\section*{Effective oxidation time with gas-switching transients}

\noindent\textbf{Premises and symbols.} Silicon wafers sit at constant temperature in a tube of gas volume $V$. The total pressure is constant, the gas is ideal and well mixed, and the volumetric flow $Q$, taken at tube temperature and pressure, is the same during oxidation and purge unless a problem says otherwise. The oxygen taken up by the wafers is left out of the gas balance. The clock reading is $s$. The inlet carries oxygen at partial pressure $p_0$ for $0<s<t$ and inert gas at all other times, and the tube holds no oxygen at $s=0$. The added oxide thickness $X$ follows the linear regime, in which the rate does not depend on thickness:
\begin{equation}
\frac{dX}{ds}=r_0\left(\frac{p}{p_0}\right)^{m},\qquad m>0 ,
\end{equation}
where $r_0$ is the growth rate at the full pressure $p_0$. The wafers stay at temperature until the oxygen has been flushed out.

\subsection*{Problem 1. The oxygen pressure in the tube}

Find $p(s)$ during the pulse and during the purge. Show also that the integral of $p$ over all times equals $p_0t$.

\paragraph{Solution.} The tube contains $pV/(RT_{\mathrm g})$ moles of oxygen at gas temperature $T_{\mathrm g}$. Inflow brings $Qp_{\mathrm{in}}/(RT_{\mathrm g})$ moles per unit time. Because the gas is well mixed, the outflow has the composition of the tube and removes $Qp/(RT_{\mathrm g})$. With the residence time $\tau=V/Q$ the balance reads
\begin{equation}
\tau\frac{dp}{ds}=p_{\mathrm{in}}-p .
\end{equation}
During the pulse $p_{\mathrm{in}}=p_0$ and $p(0)=0$, so that
\begin{equation}
p(s)=p_0\left(1-e^{-s/\tau}\right),\qquad 0\le s\le t .
\end{equation}
During the purge $p_{\mathrm{in}}=0$. The pressure starts from the value reached at $s=t$ and decays:
\begin{equation}
p(s)=p_0\left(1-e^{-t/\tau}\right)e^{-(s-t)/\tau},\qquad s\ge t .
\end{equation}
For the integral, integrate the balance from $s=0$ to infinity. The left side gives $\tau[p(\infty)-p(0)]=0$, and the inlet term gives $p_0t$. Hence
\begin{equation}
\int_0^\infty p\,ds=p_0t .
\end{equation}
The oxygen missing while the tube fills is returned in full while it empties. This holds for every pulse length.

\subsection*{Problem 2. Effective time as a loss and a gain}

Define $t_{\mathrm{eff}}$ by $X=r_0t_{\mathrm{eff}}$, where $X$ is the thickness added by the whole cycle. Express $t_{\mathrm{eff}}$ through the pulse length, a loss during filling and a gain during purging.

\paragraph{Solution.} Integrating the growth law over the cycle gives
\begin{equation}
t_{\mathrm{eff}}=\int_0^\infty\left(\frac{p}{p_0}\right)^m ds .
\end{equation}
Let $\theta=t/\tau$ and $y=1-e^{-\theta}$, and measure time in units of $\tau$ by $u$. The pulse contributes
\begin{equation}
\tau\int_0^\theta\left(1-e^{-u}\right)^m du=t-\tau L(\theta),\qquad
L(\theta)=\int_0^\theta\left[1-\left(1-e^{-u}\right)^m\right]du .
\end{equation}
In the purge the pressure ratio is $y\,e^{-u}$, with $u$ now counted from the switch. Its contribution is
\begin{equation}
\tau y^m\int_0^\infty e^{-mu}\,du=\frac{\tau y^m}{m} .
\end{equation}
The sum is
\begin{equation}
t_{\mathrm{eff}}=t-\tau L(\theta)+\frac{\tau y^m}{m} .
\end{equation}
The decay time of the growth rate in the purge is $\tau/m$, because raising $e^{-u}$ to the power $m$ multiplies its exponent by $m$. No assumption about the size of $t/\tau$ has been made so far.

\subsection*{Problem 3. The filling loss of a long pulse}

Show that $L(\theta)$ tends to $H(m)=\psi(m+1)+\gamma$ as $\theta\to\infty$. Here $\psi$ is the digamma function, the logarithmic derivative of the gamma function, and $\gamma$ is Euler's constant.

\paragraph{Solution.} Substitute $x=1-e^{-u}$, for which $du=dx/(1-x)$. The range $0<u<\infty$ becomes $0<x<1$, and
\begin{equation}
L(\infty)=\int_0^1\frac{1-x^m}{1-x}\,dx .
\end{equation}
Expand $1/(1-x)$ in the geometric series $\sum_{k\ge0}x^k$. Each term $x^k(1-x^m)$ is non-negative on the interval, so the monotone convergence theorem permits integration term by term:
\begin{equation}
L(\infty)=\sum_{k=0}^\infty\left(\frac1{k+1}-\frac1{k+1+m}\right)
=\sum_{n=1}^\infty\left(\frac1n-\frac1{n+m}\right).
\end{equation}
The standard series of the digamma function is
\begin{equation}
\psi(a+1)=-\gamma+\sum_{n=1}^\infty\left(\frac1n-\frac1{n+a}\right),\qquad a>-1 .
\end{equation}
With $a=m$ it gives
\begin{equation}
L(\infty)=\psi(m+1)+\gamma=H(m).
\end{equation}
For a positive integer $m$ the series telescopes to $1+\frac12+\dots+\frac1m$, the ordinary harmonic number. In particular $H(1)=1$ and $H(2)=\frac32$.

\subsection*{Problem 4. The long-pulse result and its sign}

Combine the pieces for $t\gg\tau$. Determine for which $m$ the transients add oxide, remove oxide, or cancel, and evaluate the correction for $m=\frac12$, $1$ and $2$.

\paragraph{Solution.} As $\theta\to\infty$, $L(\theta)\to H(m)$ and $y\to1$. The long-pulse form of the effective time is therefore
\begin{equation}
t_{\mathrm{eff}}= t+\tau\left[\frac1m-H(m)\right],\qquad t\gg\tau .
\end{equation}
To find the sign, extend the integral of Problem 3 to exponents $a>-1$:
\begin{equation}
H(a)=\int_0^1\frac{1-x^a}{1-x}\,dx .
\end{equation}
The difference of two neighbouring values is
\begin{equation}
H(m)-H(m-1)=\int_0^1\frac{x^{m-1}-x^m}{1-x}\,dx=\int_0^1x^{m-1}dx=\frac1m .
\end{equation}
The bracket in the effective time thus equals $-H(m-1)$:
\begin{equation}
t_{\mathrm{eff}}=t-\tau H(m-1).
\end{equation}
For $0<x<1$ the power $x^a$ falls as $a$ rises, so $H(a)$ rises strictly with $a$. Since $H(0)=0$, three cases follow:
\begin{itemize}
\item For $0<m<1$, $H(m-1)<0$ and the transients add oxide.
\item For $m=1$ the correction is zero, in agreement with the oxygen balance of Problem 1.
\item For $m>1$, $H(m-1)>0$ and the transients cost oxide.
\end{itemize}
For $m=\frac12$ put $x=w^2$:
\begin{equation}
H\!\left(-\tfrac12\right)=\int_0^1\frac{1-1/w}{1-w^2}\,2w\,dw=-\int_0^1\frac{2\,dw}{1+w}=-2\ln2 .
\end{equation}
The corrections are therefore $+2\tau\ln2$ for $m=\frac12$, $0$ for $m=1$, and $-\tau$ for $m=2$.

\subsection*{Problem 5. How long is a long pulse?}

For $0<m<1$, bound the error that the long-pulse form makes at finite $\theta=t/\tau$.

\paragraph{Solution.} Write the full result of Problem 2 as $t_{\mathrm{eff}}=\tau E(\theta)$, with
\begin{equation}
E(\theta)=\int_0^\theta\left(1-e^{-u}\right)^m du+\frac{\left(1-e^{-\theta}\right)^m}{m} .
\end{equation}
Since $dy/d\theta=e^{-\theta}=1-y$, the derivative simplifies:
\begin{equation}
\frac{dE}{d\theta}=y^m+y^{m-1}(1-y)=y^{m-1} .
\end{equation}
Let $D(\theta)$ be the long-pulse form minus the full result, in units of $\tau$:
\begin{equation}
D(\theta)=\theta+\frac1m-H(m)-E(\theta).
\end{equation}
By Problem 4, $D\to0$ as $\theta\to\infty$, and its derivative is $1-y^{m-1}$. Integrating from $\theta$ to infinity and using $x=1-e^{-u}$ gives
\begin{equation}
D(\theta)=\int_\theta^\infty\left[\left(1-e^{-u}\right)^{m-1}-1\right]du
=\int_y^1\frac{x^{m-1}-1}{1-x}\,dx .
\end{equation}
For $0<m<1$ the integrand is positive, so the long-pulse form lies above the full result. The mean value theorem supplies a number $\xi$ between $x$ and $1$ with
\begin{equation}
\frac{x^{m-1}-1}{1-x}=(1-m)\,\xi^{m-2}<(1-m)\,y^{m-2},\qquad y\le x<1 .
\end{equation}
The interval has length $1-y=e^{-\theta}$. Hence
\begin{equation}
0<D(\theta)<(1-m)\,e^{-\theta}\left(1-e^{-\theta}\right)^{m-2} .
\end{equation}
The error in time is $\tau D$. It decays exponentially with the pulse length, whereas the correction $\tau[1/m-H(m)]$ does not depend on the pulse length.

As the pulse gets longer, the correction $t_{\mathrm{eff}}-t$ moves away from zero and levels off, on the positive side for $m=\frac12$ and on the negative side for $m=2$, while for $m=1$ it vanishes at every pulse length. The curves show the full result of Problem 2 in units of $\tau$ against $t/\tau$, each at fixed $m$ and with the same flow during oxidation and purge. The horizontal lines mark the long-pulse values $2\ln2$ and $-1$ from Problem 4.

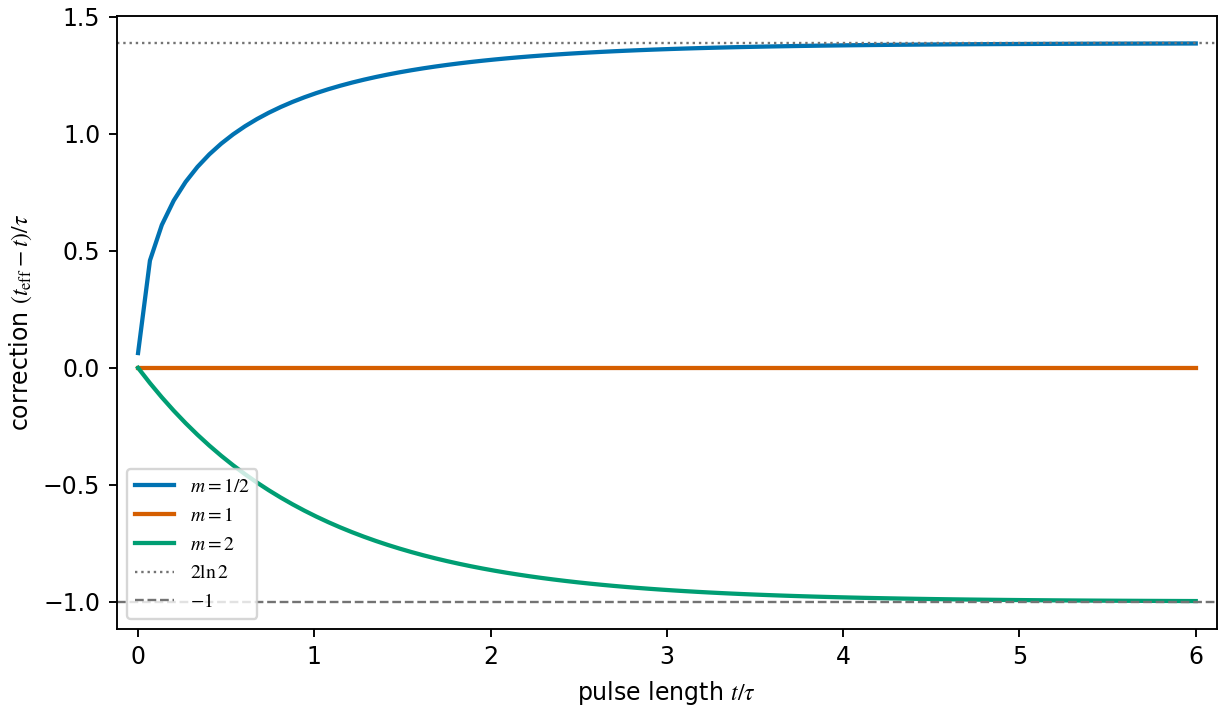

\subsection*{Problem 6. Thin oxide in dry oxygen}

A tube with a residence time of two minutes, $\tau=120$~s, is used for thin-oxide growth in dry O$_2$ with $m=0.7$. The model process has an assumed full-pressure rate $r_0=0.004$~nm/s, and the added thickness is to be $X=3.6$~nm.
\begin{enumerate}
\item[(a)] Find the filling loss, the purge gain and the net correction.
\item[(b)] Find the time for which the oxygen valve must be open, and bound the error.
\item[(c)] Find the excess thickness if the valve time is set to $X/r_0$ without a correction.
\item[(d)] The purge flow can be set separately from the oxidation flow. Find the purge residence time $\tau'$ for which loss and gain cancel in a long pulse.
\end{enumerate}

\paragraph{Solution.} (a) The harmonic function has the value
\begin{equation}
H(m)=\psi(m+1)+\gamma=0.7858 .
\end{equation}
The filling loss is $\tau H(m)=94.3$~s, and the purge gain is $\tau/m=171.4$~s. The net correction is
\begin{equation}
\tau\left[\frac1m-H(m)\right]=77.1\ \text{s}.
\end{equation}
It is positive, as Problem 4 requires for $m<1$. This part does not depend on the assumed growth rate.

(b) The required effective time is $X/r_0=900$~s. Solving the long-pulse form for the valve time gives
\begin{equation}
t=\frac{X}{r_0}-\tau\left[\frac1m-H(m)\right]=822.9\ \text{s}.
\end{equation}
The ratio $t/\tau$ is 6.86. By Problem 5 the effective time actually reached falls short of $X/r_0$ by less than
\begin{equation}
\tau(1-m)\,e^{-t/\tau}\left(1-e^{-t/\tau}\right)^{m-2}=0.038\ \text{s},
\end{equation}
which is less than one thousandth of the correction. The long-pulse form is therefore justified for this pulse.

(c) With the valve open for $X/r_0$, the effective time exceeds the required one by the correction found in (a). In the long-pulse form the excess thickness is
\begin{equation}
\Delta X=r_0\tau\left[\frac1m-H(m)\right]=0.309\ \text{nm},
\end{equation}
or 8.6 percent of the intended thickness. The percentage belongs to the model process, since it contains the assumed rate.

(d) With a separate purge flow, the pressure decays as $e^{-(s-t)/\tau'}$, and the purge gain of a long pulse becomes $\tau'/m$. The filling loss remains $\tau H(m)$. They cancel when
\begin{equation}
\tau'=mH(m)\,\tau=66.0\ \text{s}.
\end{equation}
Because $\tau'=V/Q'$ at the same tube volume, the purge flow $Q'$ must be $1/[mH(m)]=1.82$ times the oxidation flow. The valve time then equals the effective time, $X/r_0=900$~s, in the long-pulse form.